# Field-assisted modification and the inverse logarithmic law

In the modification step of an etch cycle, a gas converts the surface of a metal into a compound film. The film separates the reactants, so further growth requires a reactant to cross it; here it is taken to cross as ions. The problems below derive the thickness reached when a fixed potential drives the crossing.

**Conventions.** The film is planar, of thickness $x$, at uniform temperature $T$. The elementary charge is $e>0$ and Boltzmann's constant is $k$. One ionic species is mobile, and $q>0$ is the magnitude of its charge. $V$ and $E$ are the magnitudes of the potential difference across the film and of the field in it.

**Premises.**

1. Electrons cross the film fast enough to keep the metal in equilibrium with a layer of adsorbates on the outer surface. The gas keeps this layer supplied.
2. The film has uniform permittivity and no space charge. The charge of the mobile ions is taken as compensated.
3. Ions move along the surface normal by thermally activated jumps of length $a$, with attempt frequency $\nu$. The barrier has height $U$ at zero field and peaks midway between sites. The field shifts the energies of sites and peaks without moving them.
4. Ion transport limits the growth. The flux is quasi-steady, and the two interfaces fix the ion densities next to them.
5. Each ion that crosses adds a volume $\Omega$ to the film. No film is lost during the step, and $x$ is treated as continuous in the growth equation.

## Problem 1. The potential across the film

The metal has work function $\Phi$. The adsorbates have an acceptor level at a depth $\chi>\Phi$ below the local vacuum level. There are no interface dipoles, and charge transfer is taken to pin the acceptor level at the Fermi level of the metal. Find $V$, $E$ and the direction in which ions are driven.

**Solution.** Before charge transfer the acceptor level lies $\chi-\Phi$ below the Fermi level. Electrons move to the adsorbates, which leaves the metal positive and the outer surface negative. The energy of an electron at the outer surface rises by $eV$, so the level now lies at $\Phi-\chi+eV$ relative to the Fermi level. Pinning sets this to zero. By Gauss's law and premise 2 the field is uniform. Hence

$$V=\frac{\chi-\Phi}{e},\qquad E=\frac{V}{x}. \tag{1}$$

The potential is independent of $x$, and the field weakens as the film grows. The field points from the metal to the outer surface. It drives cations outward and anions inward, and either kind loses the potential energy $qV$ on crossing.

## Problem 2. The hopping flux

The sites lie on planes $j=0,1,\dots,N$, numbered in the direction of the force, with $x=Na$. Plane $j$ holds $n_j$ mobile ions per unit area, few enough that a jump is not blocked. Find the jump rates and the steady flux $J$. Check the limit $V\to0$.

**Solution.** From a site to the next peak an ion travels $a/2$. The field therefore lowers the forward barrier by $qaE/2$ and raises the backward barrier by the same amount:

$$\Gamma_\pm=\nu\exp\left(-\frac{U\mp qaE/2}{kT}\right). \tag{2}$$

Activated motion (premise 3) requires the lowered barrier to satisfy $U-qaE/2\gg kT$.

In the steady state the net flux is the same between all neighbouring planes:

$$J=\Gamma_+n_j-\Gamma_-n_{j+1},\qquad j=0,\dots,N-1.$$

Put $\rho=\Gamma_-/\Gamma_+=e^{-qaE/kT}$. Multiply equation $j$ by $\rho^j$ and add. The inner densities cancel in pairs:

$$J\,\frac{1-\rho^N}{1-\rho}=\Gamma_+\left(n_0-\rho^Nn_N\right).$$

Since $NaE=V$, we have $\rho^N=e^{-qV/kT}$, and

$$J=(\Gamma_+-\Gamma_-)\,\frac{n_0-n_Ne^{-qV/kT}}{1-e^{-qV/kT}}. \tag{3}$$

For $V\to0$, $\Gamma_+-\Gamma_-$ tends to $\nu e^{-U/kT}qV/(NkT)$ and the denominator to $qV/kT$. With volume densities $c_j=n_j/a$,

$$J\to D\,\frac{c_0-c_N}{x},\qquad D=a^2\nu e^{-U/kT}.$$

This is Fick's law for diffusion through the film.

## Problem 3. The growth equation

Let $n_0=n$ be constant, $0\le n_N\le n$ and $qV\gg kT$. Find $dx/dt$ and its forms for thin and thick films. For comparison, find the growth at $V=0$ with $n_N=0$.

**Solution.** The fraction in (3) lies between $n$ and $n/(1-e^{-qV/kT})$, so for $qV\gg kT$ it is replaced by $n$. Premise 5 gives $dx/dt=\Omega J$. With (1) and (2),

$$\frac{dx}{dt}=2u_0\sinh\frac{x_1}{x}, \tag{4}$$

where

$$x_1=\frac{qaV}{2kT},\qquad u_0=u_*e^{-U/kT},\qquad u_*=n\Omega\nu. \tag{5}$$

Define $y=x_1/x$ and $w=U/kT$. The number $y$ is the lowering of the barrier in units of $kT$, and the condition for activated motion reads $w-y\gg1$.

*Thin film, $x\ll x_1$.* Write $2\sinh y=e^y(1-e^{-2y})$. The term $e^{-2y}$ is the ratio of backward to forward jump rates. Dropping it gives the high-field equation

$$\frac{dx}{dt}=u_0\exp\frac{x_1}{x}. \tag{6}$$

During growth $y$ decreases, so the dropped term is largest at the final thickness. The time that (4) needs between two thicknesses thus exceeds the time that (6) needs by a factor between $1$ and $1/(1-e^{-2y})$, with $y$ taken at the end.

*Thick film, $x\gg x_1$.* Here $\sinh y\approx y$, so $dx/dt=2u_0x_1/x$. Then $x^2$ grows at the constant rate $4u_0x_1$, which is a parabolic law.

*No field.* Fick's law with $c_0=n/a$ and $c_N=0$ gives $dx/dt=u_0a/x$. This growth is parabolic too, with $x^2$ increasing at the rate $2u_0a$.

## Problem 4. Time as a function of thickness

Growth starts from a film of thickness $x_i$, for which $y_i=x_1/x_i$ satisfies $w-y_i\gg1$. Integrate (6), and choose the origin of time so that $x_i$ drops out of the result.

**Solution.** Let the clock read $t_i$ at the start. Separate the variables and substitute $z=x_1/s$, $ds=-x_1\,dz/z^2$:

$$u_0(t-t_i)=\int_{x_i}^{x}e^{-x_1/s}\,ds=x_1\left[G(y)-G(y_i)\right].$$

Here

$$G(y)=\int_y^\infty\frac{e^{-z}}{z^2}\,dz=\frac{E_2(y)}{y},$$

and $E_2(y)=\int_1^\infty e^{-yv}v^{-2}\,dv$ is the exponential integral of order 2. Choose

$$t_i=\frac{x_1}{u_0}\,G(y_i). \tag{7}$$

The terms of the starting film cancel, and with the reduced time $\tau$,

$$\tau\equiv\frac{u_0t}{x_1}=G(y). \tag{8}$$

$G$ decreases monotonically, so each $t\ge t_i$ fixes one thickness.

From here on, $t$ is this shifted time and the duration of the gas dose is $t-t_i$. The shift makes no statement about films thinner than $x_i$. For doses much longer than $t_i$, the time $t$ may be identified with the dose time, and the thickness loses its dependence on $x_i$.

## Problem 5. The inverse logarithmic law

Reduce (8) to elementary functions for $x\ll x_1$. Bound the error in thickness that the reduction causes.

**Solution.** Put $z=y+v$ in $G$ and take out the value of the integrand at the lower limit:

$$G(y)=\frac{e^{-y}}{y^2}\,g(y),\qquad g(y)=\int_0^\infty\frac{e^{-v}\,dv}{(1+v/y)^2}.$$

For $p>0$ the function $(1+p)^{-2}$ is decreasing and convex. It lies below its value at $p=0$ and above its tangent there: $1-2p<(1+p)^{-2}<1$. Set $p=v/y$ and integrate with the weight $e^{-v}$:

$$1-\frac{2}{y}<g(y)<1. \tag{9}$$

The logarithm of (8) is $y=-\ln(y^2\tau)+\ln g$, and $y^2\tau=x_1u_0t/x^2$. By (9), $\ln g\to0$ as $x/x_1\to0$. Dropping it gives the **inverse logarithmic law**

$$\boxed{\frac{x_1}{x}=-\ln\frac{x_1u_0t}{x^2}} \tag{10}$$

Its range is that of the premises used: premises 1 to 5, a fixed $V$ with $qV\gg kT$, $w-y_i\gg1$, and $x_i\le x\ll x_1$, with $t$ counted as in (7).

*Error.* At a given $t$, let $y$ solve (8) and let $y_a=x_1/x_a$ solve (10). With $H(y)=y+2\ln y$, the two equations are

$$H(y)=-\ln\tau+\ln g(y),\qquad H(y_a)=-\ln\tau.$$

Thus $H(y_a)-H(y)=-\ln g>0$. Since $H'=1+2/y>1$, it follows that $0<y_a-y<-\ln g$. The relative error in thickness is $(x-x_a)/x=(y_a-y)/y_a$. For $y>2$, (9) then gives

$$0<\frac{x-x_a}{x}<\delta(y),\qquad \delta(y)=-\frac1y\ln\left(1-\frac2y\right). \tag{11}$$

The law underestimates the thickness that follows from (6). For large $y$ the bound approaches $2/y^2$, so the error is of second order in $x/x_1$.

## Problem 6. How straight is the plot of 1/x against ln t?

In this problem $x$ and $y$ denote the solution of (10). (a) Solve for $x$. (b) Find the slope of $1/x$ against $\ln t$ and bound the departure from a straight line. (c) Obtain $x_1$ and $u_0$ from two readings $(t_A,x_A)$ and $(t_B,x_B)$ with $t_B>t_A$.

**Solution.** (a) Equation (10) says $y^2e^y=1/\tau$. Its square root, divided by 2, is $(y/2)\,e^{y/2}=1/(2\sqrt\tau)$. Let $W_0$ be the principal branch of the Lambert function, the inverse of $z\mapsto ze^z$ for $z>0$. Then

$$x=\frac{x_1}{2W_0\left(\frac12\sqrt{x_1/(u_0t)}\right)}. \tag{12}$$

(b) Differentiate $y+2\ln y=-\ln\tau$ twice with respect to $\ln t$:

$$\frac{dy}{d\ln t}=-\frac{y}{y+2},\qquad \frac{d^2y}{d(\ln t)^2}=\frac{2y}{(y+2)^3}. \tag{13}$$

For $y\gg1$ the slope tends to $-1$ and the second derivative falls as $2/y^2$. So $1/x$ grows nearly linearly with $-\ln t$, with a slope just below $1/x_1$.

Taylor's theorem about a reference time $t_r$, where $y=y_r$, gives

$$\frac{x_1}{x}=y_r-\frac{y_r}{y_r+2}\ln\frac{t}{t_r}+R.$$

The second derivative in (13) is positive. Its derivative with respect to $y$ is $4(1-y)/(y+2)^4$, so it decreases with $y$ for $y>1$. If $y_m>1$ is the smallest value of $y$ between $t_r$ and $t$, the remainder obeys

$$0\le R\le\frac{y_m}{(y_m+2)^3}\ln^2\frac{t}{t_r}. \tag{14}$$

(c) By (10), $1/x$ is a linear function of $\ln(t/x^2)$ with slope $-1/x_1$. Subtract the equations for the two readings:

$$x_1=\frac{\ln(t_B/t_A)-2\ln(x_B/x_A)}{1/x_A-1/x_B},\qquad u_0=\frac{x_A^2}{x_1t_A}\,e^{-x_1/x_A}. \tag{15}$$

Reading the slope of $1/x$ against $\ln t$ as $-1/x_1$ omits the term $2\ln(x_B/x_A)$. This term is positive, so that reading overestimates $x_1$.

## Problem 7. In what sense does the step saturate?

(a) Find from (10) the sensitivity of $x$ to time, and bound the ratio $x(ft)/x(t)$ for $0<f<1$. (b) Find the sensitivity to temperature at fixed $t$, with $V$, $U$, $a$ and $u_*$ independent of $T$. (c) Find from (6) the thickness $x_L$ and the time $t_L$ at which the growth rate has fallen to a chosen value $r\gg u_0$.

**Solution.** (a) Since $\ln x=\ln x_1-\ln y$, (13) gives

$$\frac{d\ln x}{d\ln t}=\frac{1}{y+2}. \tag{16}$$

A parabolic law, $x^2\propto t$, has the exponent $1/2$ instead. At earlier times $y$ is larger and the exponent (16) is smaller. Integration from $ft\ge t_i$ to $t$ therefore gives

$$f^{1/(y+2)}<\frac{x(ft)}{x(t)}<1, \tag{17}$$

with $y$ taken at the later time $t$.

(b) By (5), $x_1\propto1/T$ and $d\ln u_0/d\ln T=w$. The right side of $y+2\ln y=\ln(x_1/u_0t)$ then has the derivative $-(1+w)$ with respect to $\ln T$, so

$$\frac{d\ln y}{d\ln T}=-\frac{1+w}{y+2}.$$

Using $\ln x=\ln x_1-\ln y$ again,

$$\frac{d\ln x}{d\ln T}=-1+\frac{1+w}{y+2}=\frac{w-y-1}{y+2}. \tag{18}$$

This is positive under the condition $w-y\gg1$. A warmer film grows thicker in the same time, although $x_1$ is smaller.

(c) Set $u_0e^{x_1/x_L}=r$ and insert (5):

$$x_L=\frac{x_1}{\ln(r/u_0)}=\frac{qaV}{2\left[U-kT\ln(u_*/r)\right]}. \tag{19}$$

This requires $x_L\ge x_i$. At $y_L=x_1/x_L$ we have $e^{-y_L}=u_0/r$, and (8) becomes

$$t_L=\frac{x_L^2}{x_1r}\,g(y_L). \tag{20}$$

The rate (4) is positive at every finite thickness, so the film has no finite limiting thickness. The step saturates in the sense that the exponent (16) is small for large $y$, and $x_L$ depends on the chosen $r$ through a logarithm.

## Problem 8. Low-temperature fluorination of aluminium

An Al(100) surface is fluorinated at $T$ = 300 K. Its work function is $\Phi$ = 4.31 eV (compiled value, Tran 2019). The film is modelled as AlF$_3$ that grows by outward hopping of aluminium ions. This mechanism and all parameters in the table are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Ion charge $q/e$ | 3 |
| Depth $\chi$ of the fluorine acceptor level | 5.5 eV |
| Jump length $a$ | 0.25 nm |
| Barrier $U$ | 0.9 eV |
| Attempt frequency $\nu$ | 10¹³ s$^{-1}$ |
| Mobile ions per plane $n$ | 10¹¹ cm$^{-2}$ |
| Film volume per ion $\Omega$ | 0.05 nm$^3$ |
| Starting thickness $x_i$ | 0.8 nm |

(a) Find the scales and check the conditions of (10). (b) Tabulate the thickness from $t$ = 0.1 s to 100 s. (c) Test the linearity of $1/x$ in $\ln t$, and recover $x_1$ from two thicknesses. (d) Compare with growth at $V=0$.

**Solution.** (a) Equations (1) and (5) give

- $V$ = 1.19 V and $x_1$ = 17.3 nm,
- $w$ = 34.8 and $u_*$ = 5.00 × 10⁸ nm/s,
- $u_0$ = 3.80 × 10⁻⁷ nm/s and $x_1/u_0$ = 4.54 × 10⁷ s.

The two energy conditions hold, with $qV/kT$ = 138 and $w-y_i$ = 13.2. By (7), $t_i$ = 3.8 × 10⁻⁵ s. This is less than a thousandth of the shortest time requested, so $t$ is identified with the dose time.

(b) In the table, $y$ and $x$ come from the numerical solution of (8), and $x_a$ comes from (12).

| $t$ (s) | $y$ | $x$ (nm) | $x_a$ (nm) | $(x-x_a)/x$ (%) | $\delta$ (%) |
|---|---|---|---|---|---|
| 0.1 | 14.47 | 1.19 | 1.18 | 0.74 | 1.03 |
| 1 | 12.45 | 1.39 | 1.37 | 0.96 | 1.41 |
| 10 | 10.47 | 1.65 | 1.63 | 1.29 | 2.03 |
| 100 | 8.54 | 2.02 | 1.98 | 1.82 | 3.12 |

Each error lies within the bound (11). The thickness stays below $x_1/8$, and the ratio of backward to forward jump rates is at most 3.8 × 10⁻⁸. Three decades in time multiply the thickness by 1.69.

(c) Over the three successive decades, $x_1/x_a$ falls by 2.01, 1.96 and 1.91. A line of slope $-1$ would fall by $\ln10$ = 2.30 in each. The tangent at $t_r$ = 10 s misses the value at 100 s by $R$ = 0.031, within the bound 0.038 from (14).

Take the thicknesses $x$ at 1 s and 100 s as readings. Equation (15) returns 17.0 nm for $x_1$, against the true model value of 17.3 nm. The plain slope against $\ln t$ returns 20.4 nm, which is too high and further off.

How closely does $1/x$ follow a straight line in $\ln t$? The plot shows $1/x$ from (8) and from the law (10) for the model film at $T$ = 300 K, with $x_1$ = 17.3 nm, together with a line of slope $-1/x_1$ that meets (10) at $t$ = 1 s. The law lies just above the numerical solution and both are nearly straight, but they fall less steeply than the line, which is why the plain slope overestimates $x_1$.

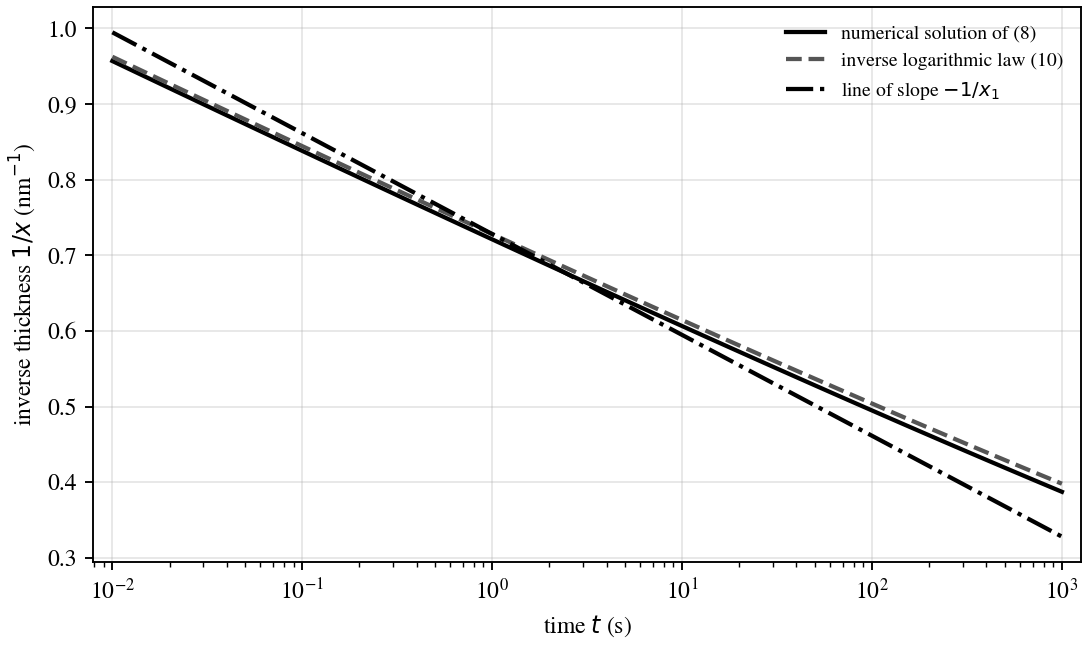

(d) At $t$ = 10 s the field is 0.722 V/nm, and the film has gained 0.849 nm on $x_i$. Without the field, Problem 3 gives $x^2=x_i^2+2u_0a(t-t_i)$, a gain of 1.2 × 10⁻⁶ nm. In this model, diffusion without the field supplies less than a thousandth of the field-assisted gain.

## Problem 9. The fluorination step in an etch cycle

The film of Problem 8 is now grown in cycles. Assume that the starting film $x_i$ forms from the metal at once when the gas arrives, and that the removal step takes away all the fluoride and no metal. Assume also a ratio $b$ = 3 of film volume to consumed metal volume. The dose lasts 10 s.

(a) Find the etch per cycle from (10). (b) Find its change when the dose is doubled, and when the temperature rises by 5 K. (c) The bottom of a trench receives the gas late and is exposed for 1 s, with the same $V$ and $n$ as the top. Treat both surfaces as planar and compare their etch per cycle. (d) When has the growth rate fallen to $r$ = 0.01 nm/s?

**Solution.** (a) A film of thickness $x_a$ has consumed a metal depth $d=x_a/b$. Equation (12) gives $y_a$ = 10.6 and $x_a$ = 1.63 nm, so $d$ = 0.542 nm per cycle.

(b) Since $d\propto x_a$, the sensitivities of Problem 7 apply to $d$. The time exponent (16) is 0.0793. By (12), doubling the dose raises $d$ by 5.8 %, where a parabolic law gives 41 %.

The temperature exponent (18) is 1.84. To first order, the rise of 5 K increases $d$ by 3.1 %.

(c) The ratio of exposure times is $f$ = 0.1. By (17) the bottom etches by more than 0.833 of the depth at the top, and (12) gives the ratio 0.844. A parabolic law gives $\sqrt f$ = 0.316. The inverse logarithmic law thus turns the same difference in exposure into a smaller difference in etch depth.

(d) Equations (19) and (20) give $x_L$ = 1.70 nm and $t_L$ = 14.1 s. A dose of this length removes $x_L/b$ = 0.565 nm of the model aluminium per cycle, and prolonging it adds depth at the initial rate $r/b$ = 0.0033 nm/s.